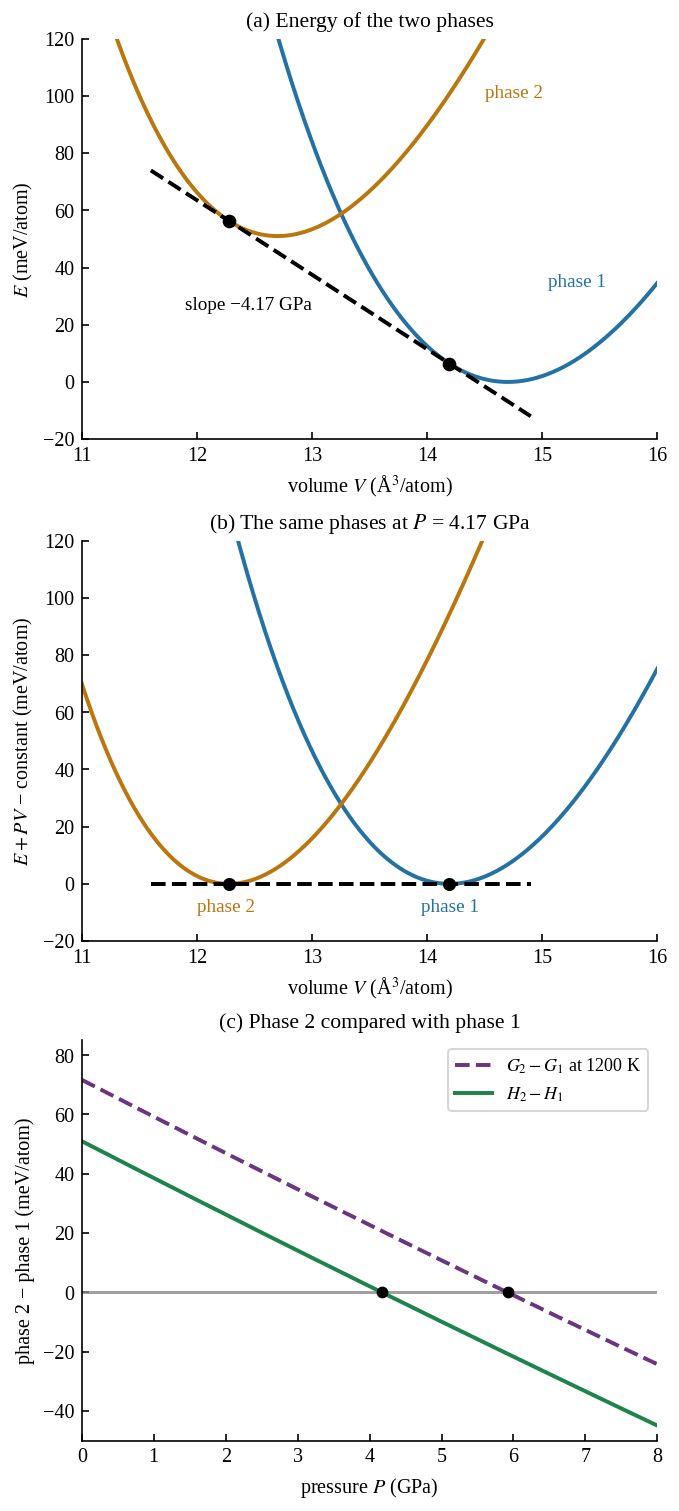

**Exercise.** Two model phases have Murnaghan equations of state. Their entropy difference $\Delta S=S_2-S_1$ is taken as independent of pressure and temperature. A sample is held at the average volume where the curves in panel (a) cross. Neglect interface energy and elastic mismatch; $1\ \text{GPa·Å}^3=6.242$ meV.

1. At $T=0$, which arrangement of the atoms has the lowest energy, and in what proportions?
2. How much energy per atom does it save over either uniform phase?
3. The sample is heated to 1200 K at fixed volume, with both phases still present. Find its new pressure and $\Delta S$, then test them against the volumes in panel (a).

**Solution.**

**1.** The crossing lies near 13.25 Å³/atom, above the dashed common tangent. A mixture of the two states marked by dots has an energy on that line, so the sample separates. With dots at about 12.3 and 14.2 Å³/atom, the lever rule gives the fraction of atoms in phase 2:

$$x_2\approx\frac{14.2-13.25}{14.2-12.3}=0.50$$

**2.** Adding $PV$ tilts the whole diagram until the tangent is horizontal. At any one volume, both curves and the line shift equally, so vertical distances survive. The saving is therefore simply the height of the crossing in panel (b), about 28 meV/atom. The drop from crossing to tangent in panel (a) has the same length.

**3.** Coexistence now requires $G_2=G_1$, so the pressure is where the purple line meets zero: about 5.9 GPa. At $P=0$ the purple line lies about 21 meV above the green one. This gap is $-T\Delta S$, hence

$$\Delta S\approx-\frac{21\ \text{meV}}{1200\ \text{K}}=-0.0175\ \text{meV/K}\approx-0.2\,k_\mathrm{B}$$

per atom. The denser phase has the lower entropy, so heating calls for more pressure to keep it in equilibrium.

The lines in panel (c) fall at a rate set by the volume difference, about 1.9 Å³/atom. Offsetting the entropy term thus takes

$$\Delta P\approx\frac{21}{1.9\times6.242}\approx1.8\ \text{GPa}$$

The distance between the two dots in panel (c) agrees within reading accuracy. This is the Clapeyron relation, drawn as a triangle: vertical gap, slope, horizontal shift.

Cost: the calculation behind this took 0.06 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
